# Minimum phosphine feed that protects a phosphide

## 1. Premises and conventions

A solid phosphide MP lies in a stream of phosphine and hydrogen at temperature $T$. We seek the smallest phosphine feed that keeps liquid metal M from forming.

1. MP is a solid of fixed composition. The liquid metal is a pure phase. Their chemical potentials depend on $T$ alone.
2. The gas is ideal and holds H$_2$, PH$_3$, P$_2$ and P$_4$. Metal vapour and other phosphorus species are left out of the model.
3. The gas is at internal equilibrium when it reaches the solid. The stream fixes its composition, so exchange with the solid does not change it.
4. No condensed phosphorus forms.

Partial pressures are $p_2$ (P$_2$), $p_4$ (P$_4$), $p_3$ (PH$_3$) and $p_{\mathrm H}$ (H$_2$). The total pressure is $P$ and the standard pressure is $p^\circ$. The plain letter $p$ denotes the threshold value of $p_2$, defined in Section 2.

The phosphorus content of the equilibrated gas is expressed as a pressure:
$$p_{\text{feed}}=\frac{N_{\mathrm P}RT}{V},$$
where $N_{\mathrm P}$ is the amount of phosphorus atoms in the gas volume $V$. It is the pressure that PH$_3$ would have at the same $T$ and $V$ if it held all the phosphorus. Section 6 relates it to the mole fraction set at the gas inlet.

## 2. Threshold dimer pressure

Liquid metal forms by
$$\mathrm{MP(s)\rightarrow M(l)+\tfrac12 P_2(g)}.$$
With standard Gibbs energy $\Delta G_d^\circ$, the reaction Gibbs energy is
$$\Delta G_d=\Delta G_d^\circ+\tfrac12RT\ln\frac{p_2}{p^\circ}.$$
The condensed phases have unit activity by premise 1. Setting $\Delta G_d=0$ defines the threshold:
$$p=p^\circ\exp\!\left(-\frac{2\Delta G_d^\circ}{RT}\right).$$
The factor 2 comes from the half mole of P$_2$. Eliminating $\Delta G_d^\circ$ gives
$$\Delta G_d=\tfrac12RT\ln\frac{p_2}{p}.$$

- $p_2<p$: $\Delta G_d<0$, and MP can decompose to liquid metal.
- $p_2=p$: MP and liquid metal coexist, with no driving force either way.
- $p_2>p$: $\Delta G_d>0$, and decomposition is barred.

Protection therefore means $p_2\ge p$, with equality as the limiting case.

**Other decomposition routes.** Internal equilibrium of the gas gives phosphorus one chemical potential:
$$\mu_{\mathrm P}=\tfrac12\mu_{\mathrm P_2}=\tfrac14\mu_{\mathrm P_4}=\mu_{\mathrm{PH_3}}-\tfrac32\mu_{\mathrm H_2}.$$
Decomposition into P$_4$, or attack by H$_2$ to give PH$_3$, thus has the same Gibbs energy $\mu_{\mathrm M}+\mu_{\mathrm P}-\mu_{\mathrm{MP}}$ per mole of MP. The condition $p_2\ge p$ covers all three routes.

## 3. Tetramer and phosphine at a given dimer pressure

For $\mathrm{P_4\rightleftharpoons2P_2}$, with standard Gibbs energy $\Delta G_4^\circ$, define
$$K_4=\frac{p_2^2}{p_4}=p^\circ\exp\!\left(-\frac{\Delta G_4^\circ}{RT}\right),\qquad p_4=\frac{p_2^2}{K_4}.$$
$K_4$ has the dimension of pressure.

The formation of phosphine is written for one mole of PH$_3$:
$$\mathrm{\tfrac12P_2+\tfrac32H_2\rightleftharpoons PH_3}.$$
With standard Gibbs energy $\Delta G_h^\circ$,
$$K_h=\frac{p_3}{p_2^{1/2}p_{\mathrm H}^{3/2}}=\frac1{p^\circ}\exp\!\left(-\frac{\Delta G_h^\circ}{RT}\right),\qquad p_3=K_h\,p_2^{1/2}p_{\mathrm H}^{3/2}.$$
$K_h$ has the dimension of inverse pressure, because $1-\tfrac12-\tfrac32=-1$.

**Check at the threshold.** Adding the decomposition and phosphine reactions gives
$$\mathrm{MP(s)+\tfrac32H_2\rightleftharpoons M(l)+PH_3}.$$
Its law of mass action is
$$\frac{p_3}{p^\circ}=\exp\!\left(-\frac{\Delta G_d^\circ+\Delta G_h^\circ}{RT}\right)\left(\frac{p_{\mathrm H}}{p^\circ}\right)^{3/2}.$$
Inserting $p_2=p$ in the expression for $p_3$ gives the same result, since $(p/p^\circ)^{1/2}=\exp(-\Delta G_d^\circ/RT)$.

## 4. Phosphorus balance and minimum feed

Each P$_2$ holds two phosphorus atoms, each P$_4$ four and each PH$_3$ one. For an ideal gas, counting atoms gives
$$p_{\text{feed}}=2p_2+4p_4+p_3
=2p_2+\frac{4p_2^2}{K_4}+K_h\,p_2^{1/2}p_{\mathrm H}^{3/2}.$$

At fixed $T$ and $p_{\mathrm H}$, each term on the right rises strictly with $p_2$. Hence $p_2\ge p$ holds if and only if $p_{\text{feed}}$ is at least the value of the right side at $p_2=p$:
$$\boxed{\,p_{\text{feed}}\ \ge\ S\equiv2p+\frac{4p^2}{K_4}+K_h\,p^{1/2}p_{\mathrm H}^{3/2}\,}$$

Here $p_{\mathrm H}$ belongs to the equilibrated gas. The three terms are the phosphorus held as dimers, as tetramers and as uncracked phosphine.

## 5. Which species sets the requirement

Comparing the tetramer and phosphine terms of $S$ with the dimer term gives two crossover pressures:

- The tetramer term exceeds the dimer term when $4p^2/K_4>2p$, that is, when $p>K_4/2$.
- The phosphine term exceeds the dimer term when $K_hp^{1/2}p_{\mathrm H}^{3/2}>2p$, that is, when $p<K_h^2p_{\mathrm H}^3/4$.

The exponents of $p$ are 1, 2 and $\tfrac12$. At fixed $K_4$, $K_h$ and $p_{\mathrm H}$, the phosphine term therefore dominates as $p\to0$, and the tetramer term as $p\to\infty$.

The logarithmic sensitivity to the threshold is
$$\frac{\partial\ln S}{\partial\ln p}=\frac{2p+8p^2/K_4+\tfrac12K_hp^{1/2}p_{\mathrm H}^{3/2}}{S}.$$
This is the average of 1, 2 and $\tfrac12$, weighted by the shares of the three terms. It lies between $\tfrac12$ and 2.

For hydrogen,
$$\frac{\partial\ln S}{\partial\ln p_{\mathrm H}}=\frac32\,\frac{K_hp^{1/2}p_{\mathrm H}^{3/2}}{S}>0.$$
At a fixed threshold, more hydrogen raises the required phosphorus content, because it binds more phosphorus as PH$_3$.

## 6. From phosphorus content to inlet mole fraction

Let the inlet gas hold a mole fraction $x$ of PH$_3$, with H$_2$ as the rest. It equilibrates at constant total pressure $P$. The two cracking reactions are
$$\mathrm{2PH_3\rightarrow P_2+3H_2},\qquad \mathrm{4PH_3\rightarrow P_4+6H_2}.$$
The first adds two moles of gas per mole of P$_2$, the second three per mole of P$_4$. If $N$ is the final amount of gas, the inlet amount was
$$N_{\text{in}}=N-2N_2-3N_4.$$
The inlet brought $xN_{\text{in}}$ moles of phosphorus atoms. Multiplication by $RT/V=P/N$ gives
$$p_{\text{feed}}=x\,(P-2p_2-3p_4).$$
The gas expands as it cracks, so its phosphorus content is below the nominal inlet pressure $xP$.

At the threshold,
$$x_{\min}=\frac{S}{P-2p-3p^2/K_4},$$
with $p_{\mathrm H}$ in $S$ fixed by the total pressure:
$$p_{\mathrm H}+K_hp^{1/2}p_{\mathrm H}^{3/2}+p+\frac{p^2}{K_4}=P.$$
The left side rises strictly with $p_{\mathrm H}$, so there is one positive root if $p+p^2/K_4<P$. A feed can reach the threshold only if the denominator of $x_{\min}$ is positive and $x_{\min}\le1$.

**Why this is a minimum at constant $P$.** Now $p_{\mathrm H}$ varies with $p_2$, so the argument of Section 4 needs an extension. Let $p_2$ rise at fixed $P$.

1. $p_4$ rises with $p_2$. If $p_{\mathrm H}$ did not fall, $p_3$ would rise too, and the sum of the partial pressures would exceed $P$. Hence $p_{\mathrm H}$ falls.
2. Substituting $p_3=P-p_{\mathrm H}-p_2-p_4$ in the phosphorus balance gives
$$p_{\text{feed}}=P-p_{\mathrm H}+p_2+3p_4.$$
Each change on the right raises this sum, so $p_{\text{feed}}$ rises.
3. The factor $P-2p_2-3p_4$ falls.

The ratio $x=p_{\text{feed}}/(P-2p_2-3p_4)$ therefore rises strictly with $p_2$ while its denominator is positive. It follows that $p_2\ge p$ if and only if $x\ge x_{\min}$.

## 7. The excess-hydrogen limit

Let $\delta$ be the fraction of molecules other than H$_2$ at the threshold:
$$\delta=\frac{p+p^2/K_4+p_3}{P},\qquad p_{\mathrm H}=(1-\delta)P.$$
Excess hydrogen means $\delta\ll1$. Replacing $p_{\mathrm H}$ by $P$ in $S$ gives the explicit estimate
$$S_0=2p+\frac{4p^2}{K_4}+K_hp^{1/2}P^{3/2}.$$

To bound its error, note that the phosphine term of $S$ is $(1-\delta)^{3/2}$ times that of $S_0$, while the other terms are equal. Thus
$$(1-\delta)^{3/2}S_0\le S\le S_0.$$
Also $2p+3p^2/K_4\le3\delta P$, so for $\delta<1/3$
$$S\le x_{\min}P\le\frac{S}{1-3\delta}.$$
Together,
$$(1-\delta)^{3/2}S_0\ \le\ x_{\min}P\ \le\ \frac{S_0}{1-3\delta}.$$
Both bounds approach $S_0$ as $\delta\to0$. In this limit the nominal inlet pressure $xP$ can be compared directly with $S_0$.

## 8. Illustration: InP implant anneal

**Model and inputs.** A model InP wafer is annealed at 1000 K in H$_2$ with 1 percent PH$_3$. The total pressure and the standard pressure are both 100000 Pa. Implantation is taken to leave the chemical potential of the solid unchanged. The standard Gibbs energies at the anneal temperature are assumed:

- decomposition, per mole of InP: $\Delta G_d^\circ=$ 40 kJ/mol;
- dissociation, per mole of P$_4$: $\Delta G_4^\circ=$ 75 kJ/mol;
- formation, per mole of PH$_3$: $\Delta G_h^\circ=$ 30 kJ/mol.

The results below belong to this model.

**Constants.** The formulas of Sections 2 and 3 give

- $p=$ 6.63 Pa;
- $K_4=$ 12.1 Pa;
- $K_h=$ 2.71 × 10⁻⁷ Pa$^{-1}$.

**Minimum feed.** The total-pressure equation of Section 6 gives $p_{\mathrm H}=$ 99968 Pa at the threshold. The phosphorus content is then

| Held as | Term | Pressure / Pa |
|---|---|---|
| P$_2$ | $2p$ | 13.3 |
| P$_4$ | $4p^2/K_4$ | 14.5 |
| PH$_3$ | $K_hp^{1/2}p_{\mathrm H}^{3/2}$ | 22.1 |
| Sum | $S$ | 49.8 |

The phosphine term is the largest and the dimer term the smallest. Counting dimers alone would understate the required content by a factor of 3.76. The sensitivity $\partial\ln S/\partial\ln p$ is 1.07.

The plot below shows $S$ and its three terms against the threshold pressure $p$, with $K_4$ and $K_h$ held at the values above and $p_{\mathrm H}$ at 99968 Pa. The phosphine term is the largest up to $p=$ 8.75 Pa and the tetramer term beyond it, while the dimer term is never the largest. The model InP lies just below this changeover, where all three terms contribute appreciably.

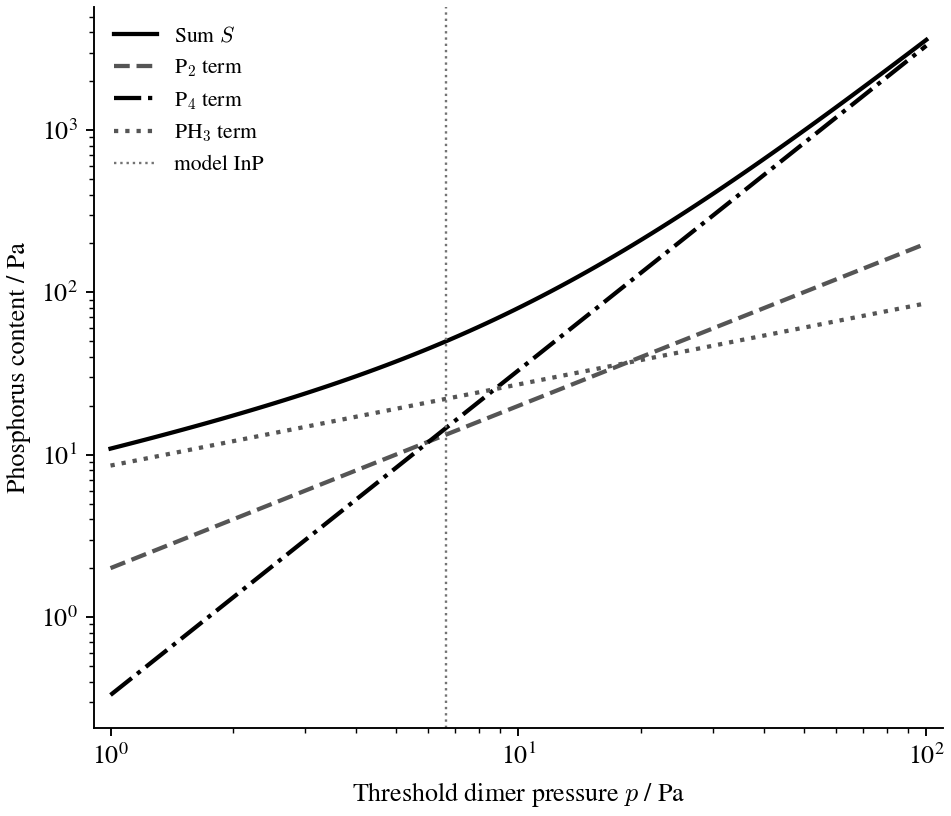

The minimum inlet fraction is
$$x_{\min}=\frac{S}{P-2p-3p^2/K_4},$$
which equals 0.0498 percent. The corresponding nominal pressure $x_{\min}P$ is 49.845 Pa, and the explicit estimate $S_0$ is 49.844 Pa. Here $\delta=$ 3.23 × 10⁻⁴, and the bounds of Section 7 hold.

**State of the actual feed.** For a given $x$, the hydrogen balance is
$$p_{\mathrm H}=(1-x)(P-2p_2-3p_4)+3p_2+6p_4.$$
The first term is the hydrogen supplied at the inlet. The others are the hydrogen released by cracking. The phosphorus balance is
$$x(P-2p_2-3p_4)=2p_2+4p_4+K_hp_2^{1/2}p_{\mathrm H}^{3/2}.$$
With $p_4=p_2^2/K_4$, these equations determine $p_2$. At 1 percent PH$_3$ the root is $p_2=$ 50.2 Pa, which is 7.57 times the threshold. The decomposition Gibbs energy is
$$\Delta G_d=\tfrac12RT\ln\frac{p_2}{p},$$
or 8.41 kJ/mol. It is positive, so liquid indium cannot form.

**Result.** The model anneal needs at least 0.0498 percent PH$_3$ at the inlet. The supplied 1 percent is 20.1 times this minimum, and the equilibrated feed protects the model InP.